# Margin comments on the local friendliness bound

**"Alice asks her friend."** Two NV centres each provide an electron qubit and a nuclear spin 1/2, the friend, which copies the electron's $z$ value. Alice's friend records $c=\pm1$, Bob's records $d=\pm1$. *Asking* means reporting the record; a non-asking setting reverses the copying and measures the electron. Treating a nuclear record as an observed event is a premise here. The assumptions then read:

- Absoluteness: a joint $P(a,b,c,d|x,y)$ exists, with $a=c$ when Alice asks and $b=d$ when Bob asks.
- No-superdeterminism: $P(c,d|x,y)=P(c,d)$.
- Locality: given $c,d$, neither party's outcome distribution depends on the other's setting.

**"Hence $|S|\le2$."** Let
$$S=E_{11}+E_{12}+E_{21}-E_{22},\qquad E_{xy}=\langle ab\rangle_{xy},$$
where Alice's setting 1 is asking. Fix $c,d$. By locality, $P(a_2)P(b_1|a_2)P(b_2|a_2)$ is a joint distribution that reproduces both pairs $(a_2,b_y)$ and the marginals of $b_y$. Since $a_1=c$ is fixed, it reproduces all four correlations. Each assignment gives
$$c(b_1+b_2)+a_2(b_1-b_2)=\pm2,$$
so averaging gives $|S|\le2$. Flipping outcomes and exchanging settings or parties covers every CHSH expression that contains an asking setting.

**"Why not every CHSH expression?"** If all four settings are non-asking, no outcome is tied to $c$ or $d$. The choice $P(a,b|x,y)=(1+s_{xy}ab)/4$, with $s_{xy}$ the sign of $E_{xy}$ in $S$, has uniform marginals and $E_{xy}=s_{xy}$. It satisfies the three assumptions and gives $S=4$.

**"The report equals the record."** Suppose instead that $a\ne c$ with probability $\epsilon\le1/2$ when Alice asks. Then $|\langle(a-c)b\rangle|\le\langle|a-c|\rangle=2\epsilon$ in each of two correlations, so
$$|S|\le B=2+4\epsilon .$$
Mixing the box above (weight $2\epsilon$) with a deterministic strategy having $a_1=c$ and $S=2$ attains $B$. The bound thus rises from its value for faithful reports at $\epsilon=0$ to the value of the box at $\epsilon=1/2$, where the report has lost its link to the record.

**"Quantum theory gives $2\sqrt2$."** Apply unitary quantum theory to the friends as well. The electrons start in $(|00\rangle+|11\rangle)/\sqrt2$ with weight $V$, mixed with white noise. Each friend is a record of $N$ nuclear spins, held for a time $t$. Electron and nuclear coherences decay independently as $e^{-t/T_e}$ and $e^{-t/T_n}$; populations stay fixed, and gates and electron readout are ideal. After reversal the $zz$ correlation is $V$ and the $xx$ correlation is $V\kappa$, with
$$\kappa=e^{-\Gamma t},\qquad \Gamma=2\left(\frac1{T_e}+\frac N{T_n}\right).$$
Alice asks ($z$) or reverses and measures $x$. Bob reverses and measures along $\cos\theta\,z\pm\sin\theta\,x$. An independent report flip of probability $\epsilon$ multiplies the asking correlations by $r=1-2\epsilon$:
$$\frac{S}{V}=2(r\cos\theta+\kappa\sin\theta).$$
The maximum over $\theta$ lies at $\tan\theta=\kappa/r$:
$$\frac{S_Q}{V}=2\sqrt{r^2+\kappa^2}.$$

**"Which parameters matter?"** $S_Q$ is dimensionless, so the times enter as ratios. Here they combine into $X=\Gamma t$, leaving $V$, $\epsilon$ and $X$. With $\eta=1-V$, the limits are:

| Regime | Leading behaviour |
|---|---|
| $\eta,\epsilon,X\to0$ | $S_Q-B=2\sqrt2-2-2\sqrt2\,\eta-(4+2\sqrt2)\epsilon-\sqrt2\,X$ |
| $X\to\infty$, $r>0$ | $S_Q=V(2r+\kappa^2/r)$ |
| $\delta=1/2-\epsilon\to0$, $\kappa>0$ | $S_Q=V(2\kappa+4\delta^2/\kappa)$, $\;B=4-4\delta$ |
| $V\to0$ | $S_Q\propto V$, without correction |

**"How long may the record last?"** Setting $S_Q=B$ gives
$$\kappa_c^2=\frac{(1+2\epsilon)^2}{V^2}-(1-2\epsilon)^2,\qquad X_c=-\ln\kappa_c .$$
For $0<\kappa_c<1$, violation requires $X<X_c$. Near perfection, $\kappa_c^2\approx2\eta+8\epsilon$: the tolerable $X$ grows logarithmically, and the two errors contribute equally at $\eta=4\epsilon$. For $V=\kappa=1$, violation requires $\epsilon<1/8$. For $\epsilon=0$ and $V=(1+v)/\sqrt2$ with small $v>0$, $X_c\approx2v$.

**"How large may the friend be?"** At fixed $V$ and $\epsilon$,
$$t_c=\frac{X_cT_n}{2(N+N_*)},\qquad N_*=\frac{T_n}{T_e}.$$
For $N\ll N_*$, $t_c\approx(X_cT_e/2)(1-N/N_*)$; for $N\gg N_*$, $t_c\approx(X_c/2)(T_n/N)(1-N_*/N)$.

**"Put in numbers."** For a model pair, assume $V=$ 0.95, $\epsilon=$ 0.02, $T_e=$ 1 ms, $T_n=$ 10 ms, $t=$ 0.1 ms and $N=$ 1.

| Quantity | Model value |
|---|---|
| $\kappa$ | 0.803 |
| $S_Q$ | 2.38 |
| $B$ | 2.08 |
| $t_c$ | 0.292 ms |
| $N_*$ | 10 |

The model violates the relaxed bound. At the same $t$, the largest violating record has 22 nuclear spins per side.

Setting $S_Q=B$ fixes the longest holding time $t_c$, shown here as the crossing of $S_Q(t)$ with the relaxed bound for three record sizes $N$, at fixed $V=$ 0.95, $\epsilon=$ 0.02, $T_e=$ 1 ms and $T_n=$ 10 ms. All three curves start from the same violation, and the larger the record, the sooner its curve falls below $B$.

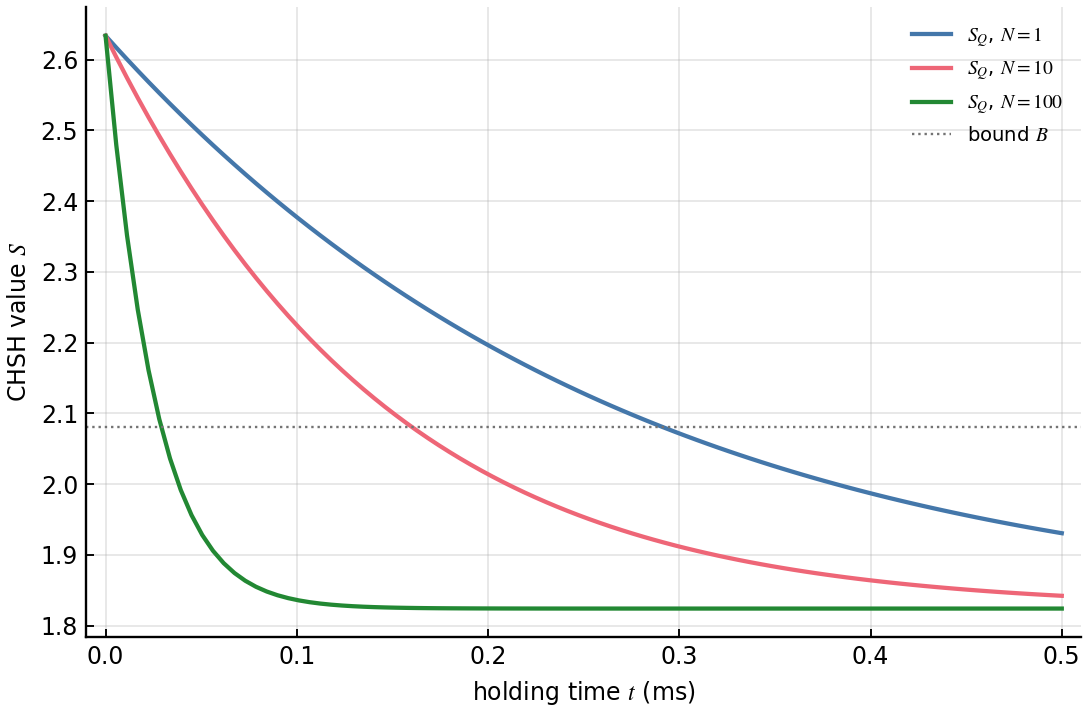

**"Locality needs distance."** Let both settings be chosen simultaneously in the laboratory frame, after the records form, and let each outcome be complete within $\tau$. Each outcome is then outside the future light cone of the distant choice if the separation exceeds $c_0\tau$, with $c_0$ the speed of light. An assumed $\tau=$ 50 µs requires more than 15.0 km.